# Sum-over-states hyperpolarisabilities and the two-level limit

**1. On the premises.** A system has a field-free Hamiltonian $H_0$ with a complete orthonormal set of eigenstates $|n\rangle$. Its ground state $|0\rangle$ is nondegenerate and defines the zero of energy:

$$H_0|n\rangle=E_n|n\rangle,\qquad E_0=0<E_1\le E_2\le\dots$$

Each $E_n$ with $n\ge1$ is therefore an excitation energy. A static, uniform electric field $F$ along $z$ couples to the $z$ component $\mu$ of the dipole operator:

$$H(F)=H_0-F\mu .\tag{1}$$

The operator $\mu$ is Hermitian, with matrix elements $\mu_{mn}=\langle m|\mu|n\rangle=\mu_{nm}^*$. Let $W(F)$ be the eigenvalue that tends to zero as $F\to0$. We assume that this eigenvalue and its eigenvector can be expanded in powers of $F$ through fourth order, and that the sums below converge. A prime on a sum excludes the ground state from every summation index.

**2. On the convention behind the numerical prefactors.** The response coefficients are defined here as Taylor coefficients of the energy:

$$W(F)=-\mu_{00}F-\frac{\alpha}{2}F^2-\frac{\beta}{6}F^3-\frac{\gamma}{24}F^4-\dots\tag{2}$$

The symbols $\alpha$, $\beta$ and $\gamma$ stand for the components $\alpha_{zz}$, $\beta_{zzz}$ and $\gamma_{zzzz}$. For a normalised eigenstate the Hellmann–Feynman theorem gives $dW/dF=\langle\partial H/\partial F\rangle=-\langle\mu\rangle$, so that

$$\langle\mu\rangle=\mu_{00}+\alpha F+\frac{\beta}{2}F^2+\frac{\gamma}{6}F^3+\dots$$

The plain coefficients of $F^2$ and $F^3$ in the dipole moment are thus $\beta/2$ and $\gamma/6$. If those are taken as the hyperpolarisabilities, the results below for $\beta$ and $\gamma$ are to be divided by $2!$ and $3!$, respectively.

**3. On the bar over the dipole operator.** Subtract the permanent moment of the ground state:

$$\bar\mu=\mu-\mu_{00},\qquad \bar\mu_{mn}=\mu_{mn}-\mu_{00}\,\delta_{mn}.$$

Off-diagonal elements are unchanged, $\bar\mu_{00}=0$, and a diagonal element $\bar\mu_{nn}$ is the change of dipole moment on excitation to $|n\rangle$. The Hamiltonian (1) becomes $H_0-F\bar\mu-F\mu_{00}$. Its last term is a number, which shifts all eigenvalues equally and leaves the eigenvectors alone. The problem that remains is

$$(H_0-F\bar\mu)|\psi\rangle=w|\psi\rangle,\qquad w=W+\mu_{00}F.\tag{3}$$

For a system of net charge $Q$, moving the origin by $z_0$ changes $\mu$ by the constant $-Qz_0$. This constant drops out of $\bar\mu$. Hence $\alpha$, $\beta$ and $\gamma$ are independent of the origin, for an ion as for a neutral molecule.

**4. On the recursion, and where the primes come from.** Expand

$$|\psi\rangle=\sum_{k\ge0}F^k|\psi_k\rangle,\qquad w=\sum_{k\ge1}F^kw_k,\qquad|\psi_0\rangle=|0\rangle .$$

Equation (3) is linear in $|\psi\rangle$, so the scale of the eigenvector is free. We fix it by $\langle0|\psi\rangle=1$, which means $\langle0|\psi_k\rangle=0$ for $k\ge1$. Collecting the terms in $F^k$ gives

$$H_0|\psi_k\rangle=\bar\mu|\psi_{k-1}\rangle+\sum_{j=1}^{k}w_j|\psi_{k-j}\rangle .\tag{4}$$

Multiply from the left by $\langle0|$. The left side vanishes because $E_0=0$, and the sum reduces to its term $j=k$. Therefore

$$w_k=-\langle0|\bar\mu|\psi_{k-1}\rangle .\tag{5}$$

To solve (4) for the vector, $H_0$ must be inverted on the space orthogonal to $|0\rangle$. The operator that does this is

$$R={\sum_m}'\frac{|m\rangle\langle m|}{E_m},\qquad RH_0=1-|0\rangle\langle0|,\qquad R|0\rangle=0 .$$

Nondegeneracy of the ground state enters here, since it keeps every denominator away from zero. Applying $R$ to (4) returns $|\psi_k\rangle$ on the left and removes the term $j=k$ on the right:

$$|\psi_k\rangle=R\bar\mu|\psi_{k-1}\rangle+\sum_{j=1}^{k-1}w_jR|\psi_{k-j}\rangle .\tag{6}$$

Each primed index in the final formulas comes from one factor $R$ or one factor $R^2$.

**5. On the four orders, one at a time.** Equation (5) with $k=1$ gives $w_1=-\bar\mu_{00}=0$. This confirms the linear term of (2) and removes every term $j=1$ from (6). Using (6) and (5) in turn,

$$|\psi_1\rangle=R\bar\mu|0\rangle,\qquad w_2=-\langle0|\bar\mu R\bar\mu|0\rangle,$$

$$|\psi_2\rangle=R\bar\mu R\bar\mu|0\rangle,\qquad w_3=-\langle0|\bar\mu R\bar\mu R\bar\mu|0\rangle .$$

At $k=3$ the sum in (6) contributes for the first time, through $w_2R|\psi_1\rangle$:

$$|\psi_3\rangle=R\bar\mu R\bar\mu R\bar\mu|0\rangle+w_2R^2\bar\mu|0\rangle,$$

$$w_4=-\langle0|\bar\mu R\bar\mu R\bar\mu R\bar\mu|0\rangle-w_2\langle0|\bar\mu R^2\bar\mu|0\rangle .$$

Comparison with (2) gives $\alpha=-2w_2$, $\beta=-6w_3$ and $\gamma=-24w_4$. Now write out each $R$, and use $R^2=\sum'_m|m\rangle\langle m|/E_m^2$. The outermost matrix elements join the ground state to an excited state, so their bars can be dropped. The results are

$$\alpha=2{\sum_m}'\frac{|\mu_{0m}|^2}{E_m},\qquad \beta=6{\sum_{m,n}}'\frac{\mu_{0m}\bar\mu_{mn}\mu_{n0}}{E_mE_n},\tag{7}$$

$$\gamma=24\,(A-B),\tag{8}$$

with

$$A={\sum_{m,n,p}}'\frac{\mu_{0m}\bar\mu_{mn}\bar\mu_{np}\mu_{p0}}{E_mE_nE_p},\qquad B={\sum_{m,n}}'\frac{|\mu_{0m}|^2|\mu_{0n}|^2}{E_m^2E_n}.$$

The excited-state indices run independently and may coincide. The terms in which neighbouring indices coincide are the ones that contain the dipole changes $\bar\mu_{nn}$.

**6. On the meaning of the subtracted term.** The double sum $B$ factorises:

$$B=\frac{\alpha}{2}\,N,\qquad N=\langle\psi_1|\psi_1\rangle={\sum_m}'\frac{|\mu_{0m}|^2}{E_m^2}.$$

Consider the first-order state $|\phi\rangle=|0\rangle+F|\psi_1\rangle$, whose squared norm is $1+NF^2$. Since $RH_0R=R$, we have $\langle\phi|H_0|\phi\rangle=-w_2F^2$. The expressions of comment 5 also give $-F\langle\phi|\bar\mu|\phi\rangle=2w_2F^2+w_3F^3$. The mean energy of this state is therefore

$$\frac{\langle\phi|H_0-F\bar\mu|\phi\rangle}{\langle\phi|\phi\rangle}=\frac{w_2F^2+w_3F^3}{1+NF^2}=w_2F^2+w_3F^3+BF^4+\dots,$$

where $-w_2N=B$ was used. Thus $B$ is a normalisation term: the growing norm of the state reduces the second-order energy gain. The remainder of $w_4$, namely $-A$, appears when the state is allowed to change beyond first order.

**7. On the sign of $\gamma$.** Define the amplitude for reaching $|n\rangle$ in two steps,

$$c_n={\sum_p}'\frac{\bar\mu_{np}\mu_{p0}}{E_p}.$$

Because $\bar\mu$ is Hermitian, the sum over $m$ in $A$ is $c_n^*$. Hence

$$A={\sum_n}'\frac{|c_n|^2}{E_n},\qquad\frac{\beta}{6}={\sum_n}'\frac{\mu_{0n}c_n}{E_n}.\tag{9}$$

Both $A$ and $B$ are non-negative, and the sign of $\gamma$ is decided by which is larger.

Each can be bounded. The Cauchy–Schwarz inequality, applied to the second sum in (9) with weights $1/E_n$, gives $(\beta/6)^2\le(\alpha/2)A$. Since $E_m\ge E_1$, we also have $N\le\alpha/(2E_1)$ and thus $B\le\alpha^2/(4E_1)$. For $\alpha>0$, insertion into (8) yields

$$\gamma\ \ge\ \frac{4\beta^2}{3\alpha}-\frac{6\alpha^2}{E_1}.\tag{10}$$

**8. On why the two terms must be kept together.** Take two identical subsystems that do not interact, so that their Hamiltonians and dipole operators add. Both $\alpha$ and $N$ double, and the subtracted term of the pair is $4B$.

In (9), the states with one subsystem excited contribute $A$ for each subsystem. A state with the first subsystem in level $a$ and the second in level $b$ can be reached in either order. Its amplitude is $\mu_{a0}\mu_{b0}(1/E_a+1/E_b)$ and its energy is $E_a+E_b$. These doubly excited states contribute

$${\sum_{a,b}}'|\mu_{0a}|^2|\mu_{0b}|^2\,\frac{E_a+E_b}{E_a^2E_b^2}=2B .$$

The pair therefore has $24\,[2(A+B)-4B]=2\gamma$. The difference $A-B$ is additive over independent subsystems, although for $B>0$ neither term is additive by itself.

**9. On what the two-level limit assumes.** Write $E=E_1$, and let $\Delta\mu=\mu_{11}-\mu_{00}=\bar\mu_{11}$. Suppose first that the ground state is coupled to a single excited state:

$$\mu_{01}\ne0,\qquad\mu_{0n}=0\quad(n\ge2).\tag{11}$$

The outer indices in (7) must then equal 1, which gives

$$\alpha=\frac{2|\mu_{01}|^2}{E},\qquad\beta=\frac{6|\mu_{01}|^2\Delta\mu}{E^2}.\tag{12}$$

Likewise $B=|\mu_{01}|^4/E^3$. The middle index of $A$, however, is not restricted by (11). The amplitudes are $c_1=\Delta\mu\,\mu_{10}/E$ and, for $n\ge2$, $c_n=\mu_{n1}\mu_{10}/E$. Equations (8) and (9) give

$$\gamma=\frac{24|\mu_{01}|^2\left(\Delta\mu^2-|\mu_{01}|^2\right)}{E^3}+\frac{24|\mu_{01}|^2}{E^2}\sum_{n\ge2}\frac{|\mu_{1n}|^2}{E_n}.\tag{13}$$

The two-level limit needs a second premise, $\mu_{1n}=0$ for $n\ge2$. With it,

$$\gamma_{\mathrm{2L}}=\frac{24|\mu_{01}|^2\left(\Delta\mu^2-|\mu_{01}|^2\right)}{E^3}.\tag{14}$$

In this limit $\beta$ has the sign of $\Delta\mu$, while $\gamma_{\mathrm{2L}}$ is negative for $|\Delta\mu|<|\mu_{01}|$ and positive for $|\Delta\mu|>|\mu_{01}|$. Eliminating $|\mu_{01}|^2$ and $\Delta\mu$ with (12) turns (14) into $4\beta^2/(3\alpha)-6\alpha^2/E$. The two-level value is therefore the lower bound (10): it is the smallest $\gamma$ compatible with given $\alpha$, $\beta$ and $E_1$.

**10. On checking the limit without perturbation theory.** Under both premises, the operator in (3) acts on the states $|0\rangle$ and $|1\rangle$ as the matrix

$$\begin{pmatrix}0&-F\mu_{01}\\-F\mu_{10}&D\end{pmatrix},\qquad D=E-F\Delta\mu .$$

Its lower eigenvalue is

$$w=\frac{D}{2}-\frac12\sqrt{D^2+4|\mu_{01}|^2F^2}.\tag{15}$$

For small $F$ we have $D>0$, and the expansion $\sqrt{1+u}=1+u/2-u^2/8+\dots$ gives

$$w=-\frac{|\mu_{01}|^2F^2}{D}+\frac{|\mu_{01}|^4F^4}{D^3}+O(F^6).$$

Insert $1/D=1/E+F\Delta\mu/E^2+F^2\Delta\mu^2/E^3+\dots$ in the first term and $D=E$ in the second:

$$w=-\frac{|\mu_{01}|^2}{E}F^2-\frac{|\mu_{01}|^2\Delta\mu}{E^2}F^3-\frac{|\mu_{01}|^2\left(\Delta\mu^2-|\mu_{01}|^2\right)}{E^3}F^4+O(F^5).$$

Comparison with (2) reproduces (12) and (14). The terms in $\Delta\mu$ arise from the linear Stark shift of the gap $D$. The square root in (15) has its branch points at $F=E/(\Delta\mu\pm2i|\mu_{01}|)$, so the two-level series converges for

$$|F|<F_c=\frac{E}{\sqrt{\Delta\mu^2+4|\mu_{01}|^2}}.\tag{16}$$

**11. On the charged harmonic oscillator.** Let a particle of mass $M$ and charge $q>0$ move along $z$, with

$$H_0=\frac{p_z^2}{2M}+\frac12M\omega^2z^2-\frac12\hbar\omega,\qquad\mu=qz .$$

The constant places the ground state at zero, so $E_n=n\hbar\omega$. In terms of ladder operators, $z=\sqrt{\hbar/(2M\omega)}\,(\hat a+\hat a^\dagger)$ with $\hat a^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle$. The nonzero dipole elements are thus

$$\mu_{n,n+1}=\mu_{n+1,n}=d\sqrt{n+1},\qquad d=q\sqrt{\frac{\hbar}{2M\omega}} .$$

All diagonal elements vanish, so $\bar\mu=\mu$ and $\Delta\mu=0$. Premise (11) holds, and (12) gives

$$\alpha=\frac{2d^2}{\hbar\omega}=\frac{q^2}{M\omega^2},\qquad\beta=0 .$$

The second premise does not hold, because $\mu_{12}=\sqrt2\,d$. A term of $A$ is a path of four steps that starts and ends at level 0, changes the level by one at each step, and avoids level 0 in between. The first and third stops must then be level 1, and the stop between them must be level 2. The single path $0\to1\to2\to1\to0$ gives

$$A=\frac{d\cdot\sqrt2\,d\cdot\sqrt2\,d\cdot d}{(\hbar\omega)(2\hbar\omega)(\hbar\omega)}=\frac{d^4}{(\hbar\omega)^3},\qquad B=\frac{d^2}{(\hbar\omega)^2}\cdot\frac{d^2}{\hbar\omega}=\frac{d^4}{(\hbar\omega)^3}.$$

The doubling of $|\mu_{12}|^2$ relative to $|\mu_{01}|^2$ is offset by the doubling of $E_2$ relative to $E_1$, and the two terms of (8) cancel:

$$\gamma=0,\qquad\text{whereas}\qquad\gamma_{\mathrm{2L}}=-\frac{24d^4}{(\hbar\omega)^3}.\tag{17}$$

Completing the square confirms the zero independently:

$$\frac12M\omega^2z^2-qFz=\frac12M\omega^2\left(z-\frac{qF}{M\omega^2}\right)^2-\frac{q^2F^2}{2M\omega^2}.$$

The field displaces the well without changing its curvature. The ground-state energy at any field strength is therefore

$$W_{\mathrm{osc}}=-\frac{q^2F^2}{2M\omega^2}=-\hbar\omega\lambda^2,\qquad\lambda=\frac{dF}{\hbar\omega},\tag{18}$$

and every hyperpolarisability vanishes.

**12. On why the coupling to higher levels cannot be absent.** For one particle with $H_0=p_z^2/(2M)+U(z)$, the commutator $[z,p_z]=i\hbar$ gives $[\mu,[H_0,\mu]]=q^2\hbar^2/M$. Take the expectation value in $|k\rangle$ and insert the complete set of states. This yields the Thomas–Reiche–Kuhn sum rule,

$$\sum_n(E_n-E_k)|\mu_{kn}|^2=\frac{q^2\hbar^2}{2M}.$$

For $k=1$, move the term $n=0$ to the right side:

$$\sum_{n\ge2}(E_n-E_1)|\mu_{1n}|^2=\frac{q^2\hbar^2}{2M}+E_1|\mu_{01}|^2>0 .$$

Some $\mu_{1n}$ with $n\ge2$ must be nonzero. For such a particle, then, even when (11) holds, the last term of (13) is strictly positive and $\gamma>\gamma_{\mathrm{2L}}$. In the oscillator $q^2\hbar^2/(2M)=\hbar\omega d^2$. The transition $0\to1$ exhausts the sum rule for the ground state, while the rule for state 1 requires $|\mu_{12}|^2=2d^2$, the value that produces the cancellation.

**13. On truncating the oscillator.** If levels 0 and 1 are kept, (15) gives

$$W_2=\frac{\hbar\omega}{2}\left(1-\sqrt{1+4\lambda^2}\right)=\hbar\omega\left(-\lambda^2+\lambda^4-\dots\right).\tag{19}$$

If level 2 is kept as well, the scaled energy $y=W_3/(\hbar\omega)$ is the lowest root of

$$\det\begin{pmatrix}-y&-\lambda&0\\-\lambda&1-y&-\sqrt2\,\lambda\\0&-\sqrt2\,\lambda&2-y\end{pmatrix}=-\left[(y+\lambda^2)(2-3y)+y^3\right]=0 .$$

Rearrange this as $y=-\lambda^2-y^3/(2-3y)$ and insert the leading value $y=-\lambda^2$ on the right:

$$W_3=\hbar\omega\left(-\lambda^2+\tfrac12\lambda^6+\dots\right).\tag{20}$$

The fourth-order term has disappeared, because three levels contain the whole path that makes up $A$. The truncation error moves to sixth order.

**14. A numerical illustration.** Take a model oscillator with assumed parameters: the elementary charge for $q$, the electron mass for $M$, and a quantum $\hbar\omega$ of 4 eV. Its transition dipole $d$ is 1.56 × 10⁻²⁹ C m, and its polarisability is 7.63 × 10⁻⁴⁰ C m² V⁻¹. This polarisability is the same with two, three or all levels.

Apply a field of 2 V/nm, for which $\lambda$ is 0.0488. The field lies below the two-level convergence limit (16), which is 20.5 V/nm. By (18), the energy $W_{\mathrm{osc}}$ is −9.525 meV. In the table the three response columns are in C m⁴ V⁻³, and the last column comes from the lowest eigenvalue of each truncated matrix.

| Levels kept | $A$ | $B$ | $\gamma$ | $W-W_{\mathrm{osc}}$ (meV) |
|---|---|---|---|---|
| 0, 1 | 0 | 2.27 × 10⁻⁶¹ | −5.45 × 10⁻⁶⁰ | 0.0226 |
| 0, 1, 2 | 2.27 × 10⁻⁶¹ | 2.27 × 10⁻⁶¹ | 0 | 2.69 × 10⁻⁵ |
| all | 2.27 × 10⁻⁶¹ | 2.27 × 10⁻⁶¹ | 0 | 0 |

The quartic term $-\gamma_{\mathrm{2L}}F^4/24$ equals 0.0227 meV, and the sixth-order term of (20) equals 2.70 × 10⁻⁵ meV. Each matches the corresponding entry of the last column to within one per cent. The two-level model gives this oscillator its correct $\alpha$ and $\beta$, but the whole of its negative $\gamma$ is the normalisation term $-24B$, left uncancelled by the removal of level 2.

The plot below follows the two truncation errors, $W_2-W_{\mathrm{osc}}$ and $W_3-W_{\mathrm{osc}}$, as functions of the field on logarithmic axes, with $\hbar\omega$ held at 4 eV. At weak fields the two-level error follows the spurious quartic term and has slope 4, while keeping level 2 cancels that term and leaves a much smaller error of slope 6. As the field approaches and passes the two-level convergence limit $F_c$ of 20.5 V/nm, both errors fall increasingly below their leading terms.

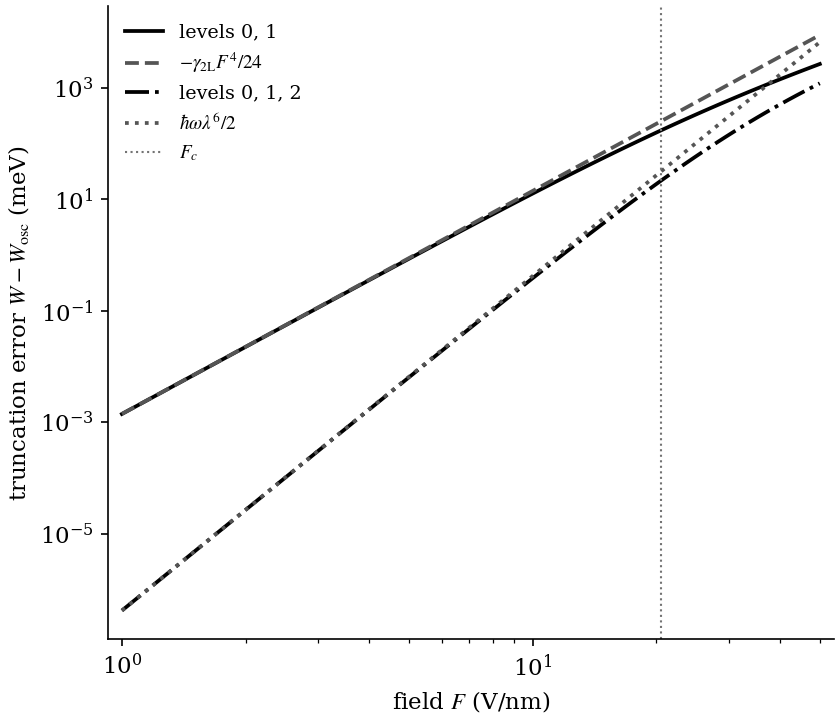

